# Healing of surface ripples by surface diffusion before atomic-diffusion bonding

Two metal films that are to be joined by atomic-diffusion bonding spend a time $t$ in vacuum between the end of deposition and contact. During this time surface atoms migrate from crests to troughs. The derivation below gives the decay law of a ripple of wavelength $\lambda$ and the longest wavelength whose amplitude has fallen at least by the factor $e$ when the films meet.

## Premises and conventions

The free surface of a film is $z=h(x,t)$, with metal below and vacuum above. The profile is at first uniform along $y$, and all quantities are then taken per unit length along $y$. Subscripts $x$ and $t$ on $h$ denote partial derivatives. The wavenumber is $q=2\pi/\lambda$, and the amplitude $A$ of a ripple $h=A\cos qx$ is measured from the mean plane to the crest. The premises are:

1. The surface free energy per unit area, $\gamma$, is a constant, independent of orientation.
2. The film is free of stress, continuous, and deep enough for the troughs to stay within the metal. Each atom occupies the volume $\Omega$.
3. Atoms move along the surface alone. Evaporation, deposition, bulk diffusion and plastic flow are absent during $t$.
4. The temperature $T$ is uniform. A gradient of the chemical potential $\mu$ along the arc length $s$ drives the atomic flux
$$J=-\frac{n_sD_s}{kT}\,\frac{\partial\mu}{\partial s},$$
where $J$ counts atoms per unit time and per unit length across the flow, and $k$ is Boltzmann's constant.
5. The two films exert no force on each other and exchange no atoms before contact.

In premise 4, $n_s$ is the number of surface atoms per unit area, and $D_s$ is the diffusion coefficient averaged over all of them. The flux law rests on the Einstein relation: an atom of mobility $D_s/(kT)$ under the force $-\partial\mu/\partial s$ drifts with the velocity $-(D_s/kT)\,\partial\mu/\partial s$, and $n_s$ such atoms per area carry the flux $J$. The product $n_sD_s$ is taken constant along the profile.

## Chemical potential of a curved surface

Let $\mu$ be measured from its value at a flat surface. The free energy in excess of that of the same number of atoms in a flat film is then, up to a constant, the surface term
$$F=\gamma\int\sqrt{1+h_x^2}\;dx ,$$
taken over a whole number of periods. A small change $\delta h(x)$ with the same period changes it by
$$\delta F=\gamma\int\frac{h_x}{\sqrt{1+h_x^2}}\,\frac{\partial\,\delta h}{\partial x}\,dx
=-\gamma\int\frac{\partial}{\partial x}\!\left(\frac{h_x}{\sqrt{1+h_x^2}}\right)\delta h\,dx .$$
The second form follows by integration by parts, in which the boundary terms cancel by periodicity.

The change $\delta h$ adds $\delta h\,dx/\Omega$ atoms above the interval $dx$. By the definition of the chemical potential, $\delta F=\int\mu\,\delta h\,dx/\Omega$. Since $\delta h$ is arbitrary, the two integrands must agree:
$$\mu=-\gamma\Omega\,\frac{\partial}{\partial x}\!\left(\frac{h_x}{\sqrt{1+h_x^2}}\right)
=-\gamma\Omega\,\frac{h_{xx}}{(1+h_x^2)^{3/2}} .$$

At the crest of a ripple $h_{xx}<0$ and $\mu>0$; at a trough the signs are reversed. The flux therefore runs from crests to troughs.

## Conservation of atoms

The metal above the interval from $x$ to $x+dx$ contains $h\,dx/\Omega$ atoms, counted from a fixed plane inside the film. By premise 3 this number changes through the surface flux at the two ends:
$$\frac{1}{\Omega}\,h_t\,dx=J(x)-J(x+dx)
\quad\Longrightarrow\quad h_t=-\Omega\,\frac{\partial J}{\partial x}.$$

Along the profile $ds=\sqrt{1+h_x^2}\,dx$, so that $\partial/\partial s=(1+h_x^2)^{-1/2}\,\partial/\partial x$. Inserting the flux law and the chemical potential gives
$$h_t=-B\,\frac{\partial}{\partial x}\left[\frac{1}{\sqrt{1+h_x^2}}\,
\frac{\partial}{\partial x}\,\frac{h_{xx}}{(1+h_x^2)^{3/2}}\right],
\qquad
B=\frac{D_s\,\gamma\,\Omega^2 n_s}{kT}.$$

The coefficient $B$ has the dimension length$^4$/time. One factor $\Omega$ comes from the chemical potential, and the other converts the atomic flux into a volume flux.

## Small slopes and the decay law

For $|h_x|\ll1$ the terms of first order in $h$ are kept. Both roots then become 1, and
$$h_t=-B\,h_{xxxx}.$$

Insert $h=A(t)\cos qx$. Four derivatives of the cosine return it with the factor $q^4$, so
$$\frac{dA}{dt}=-Bq^4A,\qquad A(t)=A(0)\,e^{-Bq^4t}.$$

If $B$ changes during the wait, for instance through a changing uniform temperature, integration of the same equation replaces $Bt$ by $\int_0^t B(t')\,dt'$.

The sign can be checked through the energy. To second order in the slope, and apart from the constant energy of the flat surface, $F=\tfrac12\gamma\int h_x^2\,dx$. Its rate of change over whole periods is
$$\frac{dF}{dt}=\gamma\int h_xh_{xt}\,dx=-\gamma\int h_{xx}h_t\,dx
=\gamma B\int h_{xx}h_{xxxx}\,dx=-\gamma B\int h_{xxx}^2\,dx\le0 .$$
The second and the last equality are integrations by parts, and the third inserts the equation of motion. The surface loses free energy as it smooths.

## Ripples in both directions and the gap between two films

For a profile $h(x,y,t)$ the same variation of the surface area gives, to first order, $\mu=-\gamma\Omega\nabla^2h$, with $\nabla^2=\partial_x^2+\partial_y^2$. The flux is $\mathbf J=-(n_sD_s/kT)\nabla\mu$, and conservation reads $h_t=-\Omega\nabla\cdot\mathbf J$. Hence
$$h_t=-B\,\nabla^4h .$$

A component with wavevector $\mathbf q$ decays as $e^{-Bq^4t}$ with $q=|\mathbf q|$, whatever its direction. Let a periodic surface have the Fourier coefficients $h_{\mathbf q}$, and let $\sigma$ be its root-mean-square height about the mean plane. Parseval's theorem gives
$$\sigma^2(t)=\sum_{\mathbf q\ne0}|h_{\mathbf q}(0)|^2\,e^{-2Bq^4t}.$$
The factor 2 in the exponent arises because $\sigma^2$ is quadratic in the amplitudes.

Now let a second film face the first. Its surface is $z=d+h_2$, with metal above it, while the lower surface is $z=h_1$. Both $h_1$ and $h_2$ have zero mean. The height of the second surface measured outward from its own metal is $-h_2$ apart from a constant. Since the equation is linear, $h_2$ obeys it as well. If both films have the same $B$ and wait for the same time, the gap $g=d+h_2-h_1$ satisfies
$$g_t=-B\,\nabla^4g .$$
Each ripple of the gap therefore shrinks by the same factor as a ripple of that wavelength on either film. The mean gap $d$ has $q=0$ and is unaffected by the diffusion.

## The healed wavelength

Define healing by the condition $A(t)/A(0)\le e^{-1}$. The decay law turns this into $Bq^4t\ge1$, or
$$\left(\frac{2\pi}{\lambda}\right)^4Bt\ge1
\quad\Longleftrightarrow\quad
\lambda\le\lambda_*,\qquad
\boxed{\;\lambda_*=2\pi\,(Bt)^{1/4}\;}$$

Thus $\lambda_*$ is the longest wavelength reduced at least by the factor $e$ before contact. In terms of it,
$$\frac{A(t)}{A(0)}=\exp\!\left[-\left(\frac{\lambda_*}{\lambda}\right)^4\right].$$
The amplitude of a ripple of half this wavelength is multiplied by $e^{-16}$, and that of a ripple of twice this wavelength by $e^{-1/16}$.

Two scalings follow. Doubling $\lambda_*$ at fixed $B$ takes 16 times the waiting time. A demand for a reduction by a factor $N>1$ in place of $e$ requires $Bq^4t\ge\ln N$, which changes the limit to $\lambda_*(\ln N)^{-1/4}$.

## First correction for finite slope

The full equation for a profile uniform along $y$ also gives the leading effect of finite slope. Expand its two roots:
$$(1+h_x^2)^{-1/2}=1-\tfrac12h_x^2+\dots,\qquad
(1+h_x^2)^{-3/2}=1-\tfrac32h_x^2+\dots$$
Since $h_x^2h_{xx}=\tfrac13(h_x^3)_x$, the square bracket becomes, to third order,
$$h_{xxx}-\tfrac12(h_x^3)_{xx}-\tfrac12h_x^2h_{xxx}.$$

For $h=A\cos\theta$ with $\theta=qx$, use $\sin^3\theta=\tfrac14(3\sin\theta-\sin3\theta)$. The parts proportional to $\sin\theta$ are

- $h_{xxx}\to Aq^3\sin\theta$,
- $-\tfrac12(h_x^3)_{xx}\to-\tfrac38A^3q^5\sin\theta$,
- $-\tfrac12h_x^2h_{xxx}\to-\tfrac38A^3q^5\sin\theta$.

Their sum is $Aq^3\bigl(1-\tfrac34q^2A^2\bigr)\sin\theta$. One more derivative and the factor $-B$ give
$$\frac{dA}{dt}=-Bq^4A\left(1-\tfrac34q^2A^2\right).$$

A third harmonic is generated as well. Starting from zero, it has an amplitude of order $A^3$, and through the cubic terms it acts back on the fundamental at order $A^5$. The amplitude equation is therefore complete to third order.

Put $S=q^2A^2$ and $\tau=Bq^4t$. Then $dS/d\tau=-2S(1-\tfrac34S)$. The amplitude falls by the factor $e$ when $S$ falls from its initial value $S_0$ to $S_0e^{-2}$. For $S_0<1$ this takes
$$\tau_e=\int_{S_0e^{-2}}^{S_0}\frac{dS}{2S(1-\frac34S)}
=1+\frac12\ln\frac{1-\frac34S_0e^{-2}}{1-\frac34S_0}.$$
The integral follows from the partial fractions
$$\frac{1}{S(1-\frac34S)}=\frac1S+\frac{3/4}{1-\frac34S}.$$
To first order in $S_0$,
$$\tau_e=1+\tfrac38\left(1-e^{-2}\right)S_0 .$$
At this order finite slope lengthens the healing time, and the correction is quadratic in the initial maximum slope $qA(0)$.

## Numerical illustration: a model metal film at room temperature

Consider two equal model films of a face-centred cubic metal whose mean surfaces are (111) planes. The cubic cell edge is assumed to be $a=$ 0.4 nm, the surface free energy $\gamma=$ 1.5 J/m², and the surface diffusion coefficient $D_s=$ 10⁻¹⁸ m²/s. The temperature is 300 K, and the films wait 600 s before contact. The results below belong to this model.

The cubic cell holds four atoms, so $\Omega=a^3/4$. In the (111) plane the atoms form a triangular lattice with spacing $a/\sqrt2$. The area per atom is $\tfrac{\sqrt3}{2}(a/\sqrt2)^2=\sqrt3\,a^2/4$, and $n_s=4/(\sqrt3\,a^2)$. Therefore
$$\Omega^2n_s=\frac{a^4}{4\sqrt3},\qquad
\lambda_*=2\pi a\left(\frac{D_s\gamma t}{4\sqrt3\,kT}\right)^{1/4}.$$

The intermediate values are $\Omega=$ 0.0160 nm³ and $n_s=$ 14.4 nm⁻². They give $B=$ 1.34 nm⁴/s, and the healed wavelength is $\lambda_*=$ 33.4 nm.

For ripples that start with an amplitude of 0.5 nm, the linear decay law gives the following amplitudes at contact:

| Wavelength (nm) | $A(t)/A(0)$ | Amplitude at contact (nm) |
|---|---|---|
| 25 | 0.0406 | 0.0203 |
| 50 | 0.819 | 0.409 |
| 100 | 0.988 | 0.494 |

The first wavelength lies below $\lambda_*$ and is healed; the other two lie above it and are not. To reduce the ripple of 100 nm by the factor $e$, the wait would have to last $t(\lambda/\lambda_*)^4=$ 4.79 × 10⁴ s.

The linear decay law $A(t)/A(0)=\exp[-(\lambda_*/\lambda)^4]$ is plotted against the wavelength for waits of 60, 600 and 6000 s, with $T=$ 300 K and the assumed $a$, $\gamma$ and $D_s$ held fixed. Each curve rises from nearly complete smoothing at short wavelengths towards an almost unchanged amplitude at long ones, and crosses $1/e$ at its own $\lambda_*$. A tenfold longer wait moves this crossing to a wavelength only 1.78 times as long.

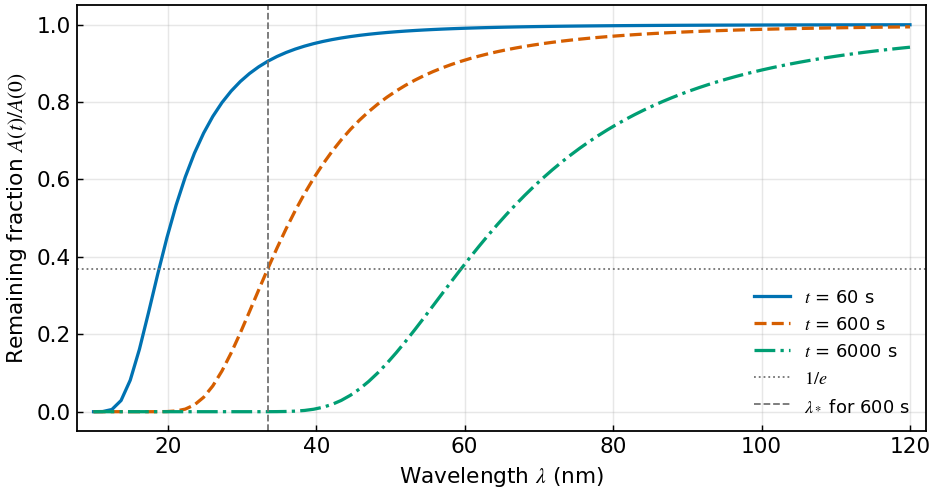

At $\lambda_*$ the initial maximum slope is $qA(0)=$ 0.0939. The third-order formula for $\tau_e$ then lengthens the healing time by 0.29 %, which is less than one per cent. The assumed $D_s$ enters through its fourth root: a value ten times larger would multiply $\lambda_*$ by $10^{1/4}=$ 1.78.